A long static wave applied to a crystal also stirs up short ripples in the electron density, and these act back on the wave. In the dielectric matrix $\varepsilon$, the "head" describes the long wave alone, and the off-diagonal "wings" couple it to the ripples. The curves are for a model insulator of independent electrons, with screening treated in the random-phase approximation. They show the limit of small wave vector $q$ along each direction $\hat q$. With $A$ the head tensor and $M$ the macroscopic dielectric tensor, $\hat q\cdot A\hat q$ is the dielectric constant without the wings and $\hat q\cdot M\hat q$ the one with them.

The correlation energy is an integral over imaginary frequency of $F=\ln\det\varepsilon+\mathrm{Tr}(1-\varepsilon)$. Panels (b) and (c) show the head and wing part of $F$ at zero frequency only.

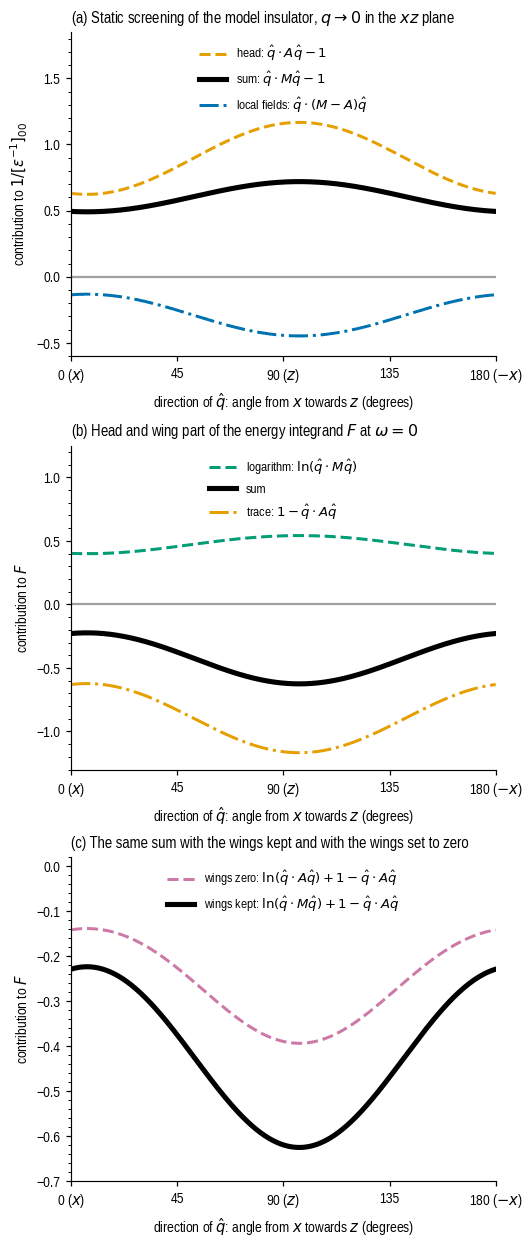

**Question.** In panel (c), setting the wings to zero lifts the black curve to the pink one, so this part of $F$ becomes less negative. Why?

**A.** Without wings the crystal screens less, so there is less correlation.

**B.** Without wings the negative trace term becomes smaller in size.

**C.** Without wings the positive logarithm grows, while the trace term stays the same.

**D.** The blue local-field term of panel (a) is missing from $F$, and the lift equals its size.

**Answer: C.** The wings are off-diagonal, so they enter the determinant but not the trace. Removing them changes only the argument of the logarithm, from $\hat q\cdot M\hat q$ to $\hat q\cdot A\hat q$. Test this at $z$ (90°). Adding 1 to the black and orange curves of panel (a) gives about 1.72 and 2.16, so the lift should be $\ln(2.16/1.72)\approx0.23$. In panel (c) the curves there lie near $-0.62$ and $-0.39$, which are 0.23 apart.

**Why the others fail**

- **A** has the screening backwards. The blue curve in panel (a) is negative everywhere, so dropping it *raises* the dielectric constant. The link between stronger screening and a more negative $F$ does hold along the pink curve, from $x$ to $z$, because there the head changes in both the logarithm and the trace. Removing the wings changes the logarithm alone, and the link breaks: screening is overestimated while the size of this negative term is underestimated.

- **B** would require the orange curve in panel (b) to move. It is $1-\hat q\cdot A\hat q$, which contains no wings, and both formulas in panel (c) include it unchanged.

- **D** predicts a lift of about 0.44 at $z$, the depth of the blue curve there. That is nearly twice the actual lift. The local-field term acts inside a logarithm, which responds to the ratio of the two dielectric constants, not to their difference.